Does a closing vacancy island have a critical radius?

QUESTION

For an island growing from an adatom gas, the edge velocity is given as v(R) = v∞ (1 − r_c/R), with r_c = Ωγ/(k_B T σ). Where does each factor come from, and which assumptions does it need? And what becomes of the formula for a concave step edge, such as the rim of a vacancy island on a close-packed copper terrace that is being filled by deposition?

ANSWER

The rim of a vacancy island has the opposite curvature, so the minus sign becomes a plus: under supersaturation, to first order in 1/R, the hole closes faster than a straight step advances, and no critical radius stops it. The problems below build this up.

Premises and conventions

• A step edge, one atomic layer high, separates an upper from a lower terrace. There are no other steps, and no new islands nucleate.
• F atoms arrive per area and time. Adatoms diffuse with constant D and evaporate after a mean time τ, with the same values on both terraces. The diffusion length is x_s = √(Dτ).
• The edge moves so slowly that the adatom density n is stationary at each instant: D∇²n − n/τ + F = 0. Far from the edge, n = n∞ = Fτ.
• Atoms attach and detach fast from both sides, so n at the edge equals the local equilibrium density n_e. For a straight edge this is n₀.
• The supersaturation is σ = n∞/n₀ − 1.
• Ω is the area per atom in the layer, and γ is the isotropic step free energy per length.
• R is the radius of a circular edge. An island has a convex edge, a vacancy island a concave one. The velocity v is positive when the upper terrace gains area.

PROBLEM 1. Which adatom density is in equilibrium with a curved edge?

Solution. An island of N atoms has area πR² = NΩ, so dR/dN = Ω/(2πR). Its edge costs the free energy 2πRγ. One more atom therefore adds

2πγ · dR/dN = Ωγ/R.

An atom added to the rim of a vacancy island shrinks the hole, so dR/dN = −Ω/(2πR), and the added free energy is −Ωγ/R. At a straight edge the length does not change, and this term is zero.

The adatoms form a dilute ideal gas, whose chemical potential is a constant plus k_B T ln n. Equating it with that of the edge atoms gives

n_e = n₀ exp(±ℓ/R), with ℓ = Ωγ/(k_B T),

plus for the island, minus for the vacancy island. For R ≫ ℓ the exponential is linearised:

n_e = n₀ (1 ± ℓ/R).

This is the linearised Gibbs-Thomson relation.

PROBLEM 2. How fast does a straight step advance?

Solution. Let x be the distance from the edge on either terrace. The stationary solution with n = n₀ at the edge and n = n∞ far away is

n(x) = n∞ − (n∞ − n₀) exp(−x/x_s).

Each terrace delivers the current D dn/dx at x = 0, which is D(n∞ − n₀)/x_s = x_s(n∞ − n₀)/τ per length of edge. To advance by a distance δ, the edge needs δ/Ω atoms per length. The adatom density is the same on both sides of the edge, so shifting the border takes up no further adatoms. With two terraces,

v∞ = 2x_s Ω(n∞ − n₀)/τ = 2x_s σ Ωn₀/τ.

The quantity Ωn₀/τ is the evaporation rate at equilibrium, in monolayers per time.

PROBLEM 3. Does the circular shape change the diffusion current?

Solution. Put z = R/x_s. The stationary profiles that stay finite are

inside the circle: n = n∞ − (n∞ − n_e) I₀(r/x_s)/I₀(z),
outside the circle: n = n∞ − (n∞ − n_e) K₀(r/x_s)/K₀(z),

where I and K are modified Bessel functions. Since I₀′ = I₁ and K₀′ = −K₁, the two currents into the edge add up to

v = (Ω x_s/τ)(n∞ − n_e) [p(z) + q(z)], with p = I₁/I₀ and q = K₁/K₀.

This holds for islands and for vacancy islands, because D, τ and the edge kinetics are the same on both terraces.

The recursion relations of the Bessel functions give

p′ = 1 − p/z − p²,
q′ = q² − q/z − 1.

Both ratios tend to 1 at large z. Inserting 1 + a/z + b/z² and comparing powers of 1/z yields

p = 1 − 1/(2z) − 1/(8z²) + …
q = 1 + 1/(2z) − 1/(8z²) + …

The outer terrace delivers more than it would to a straight edge and the inner terrace less, and the first-order terms cancel:

(p + q)/2 = 1 − x_s²/(8R²) + …

For R ≫ x_s the right-hand side is replaced by 1, and the current has the straight-step form with n_e in place of n₀.

PROBLEM 4. Combine the pieces for a convex edge and find the critical radius.

Solution. Problem 1 gives, for the island,

n∞ − n_e = n₀ (σ − ℓ/R).

With the straight-step form of the current from Problem 3,

v(R) = (2x_s Ωn₀/τ)(σ − ℓ/R).

For σ > 0, taking out σ and using v∞ from Problem 2 gives

v(R) = v∞ (1 − r_c/R), r_c = ℓ/σ = Ωγ/(k_B T σ).

Since the shape terms of order x_s/R cancelled, r_c/R is the complete first-order term in 1/R.

An island has dR/dt = v. It grows for R > r_c and shrinks for R < r_c, so the equilibrium at r_c is unstable.

The condition of small σ comes from the linearisation. At R = r_c the exponent ℓ/R equals σ, so σ ≪ 1 is needed there. Without linearisation, n_e = n∞ gives the radius

ℓ/ln(1 + σ) = r_c (1 + σ/2 + …),

whose ratio to r_c tends to 1 as σ → 0. The shape factor p + q is positive, so it does not move this zero.

PROBLEM 5. What changes for the concave edge of a vacancy island, and how long does the hole take to shrink?

Solution. The sign of ℓ/R flips:

v(R) = (2x_s Ωn₀/τ)(σ + ℓ/R).

For σ > 0 this is

v(R) = v∞ (1 + r_c/R).

Both terms are positive, so the hole closes at every radius within the premises.

A critical radius returns when the flux is lowered until σ < 0. Then v = 0 at R = ℓ/|σ|: smaller holes still close, and larger ones widen.

For σ > 0 the advancing edge reduces the radius of the hole:

dR/dt = −v∞ (R + r_c)/R.

Separating the variables between the initial radius R₀ and a final radius R₁ gives

t = (1/v∞) ∫ R/(R + r_c) dR, from R₁ to R₀,

and with R/(R + r_c) = 1 − r_c/(R + r_c),

t = { R₀ − R₁ − r_c ln[(R₀ + r_c)/(R₁ + r_c)] } / v∞.

The final radius R₁ has to satisfy R₁ ≫ x_s and R₁ ≫ ℓ, so t is the time for shrinking to R₁, not for complete closure.

PROBLEM 6. Apply this to a vacancy island on a model of a close-packed copper terrace. The temperature is 1100 K, the supersaturation is σ = 0.005, and the hole shrinks from R₀ = 1000 nm to R₁ = 500 nm.

Solution. The terrace is a model, and the results are the model's, not copper's. Its assumed parameters are:

atomic spacing in the layer: a = 0.25 nm
step free energy: γ = 1 eV/nm
diffusion length: x_s = 100 nm
equilibrium evaporation rate: Ωn₀/τ = 0.2 monolayers per second

Lengths. A close-packed layer has Ω = (√3/2)a² = 0.0541 nm². Hence

ℓ = Ωγ/(k_B T) = 0.571 nm,
r_c = ℓ/σ = 114 nm.

Straight step. The reference velocity is

v∞ = 2x_s σ Ωn₀/τ = 0.200 nm/s.

Curved steps. The table sets the hole beside an island of the same radius.

R = 1000 nm: hole 0.223 nm/s, island 0.177 nm/s
R = 500 nm: hole 0.246 nm/s, island 0.154 nm/s

The hole's edge speeds up as it shrinks, because r_c/R rises.

The edge velocity v is plotted against the radius R for the vacancy island and the island, with the exponential of Problem 1 and the Bessel functions of Problem 3 kept, at T = 1100 K, σ = 0.005 and the assumed parameters above. The island's curve changes sign close to r_c = 114 nm, while the hole's curve stays above the straight-step velocity at every radius shown.

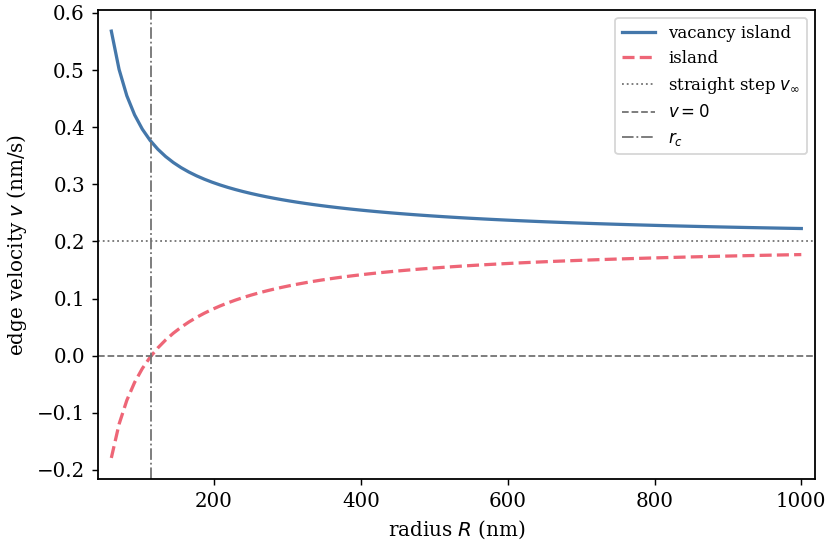

Shrinking time. The formula of Problem 5 gives

t = 2160 s.

A straight step would need (R₀ − R₁)/v∞ = 2500 s for the same distance. Using the minus sign of the convex edge by mistake would give a time longer than that of the straight step.

Check of the approximations. Here R₁/x_s = 5.0 and ℓ/R₁ = 0.0011. Keeping both the exponential of Problem 1 and the Bessel functions of Problem 3, and integrating numerically, gives t = 2166 s. This differs from the simple formula by 0.26 %.

Lowered flux. If the flux is reduced until σ = −0.005, the critical radius of the vacancy island is again 114 nm. Both R₀ and R₁ exceed it, so a hole of either size would then widen.

For σ > 0, then, the concave edge obeys v(R) = v∞ (1 + r_c/R), with the same r_c = Ωγ/(k_B T σ) that decides whether an island grows or shrinks.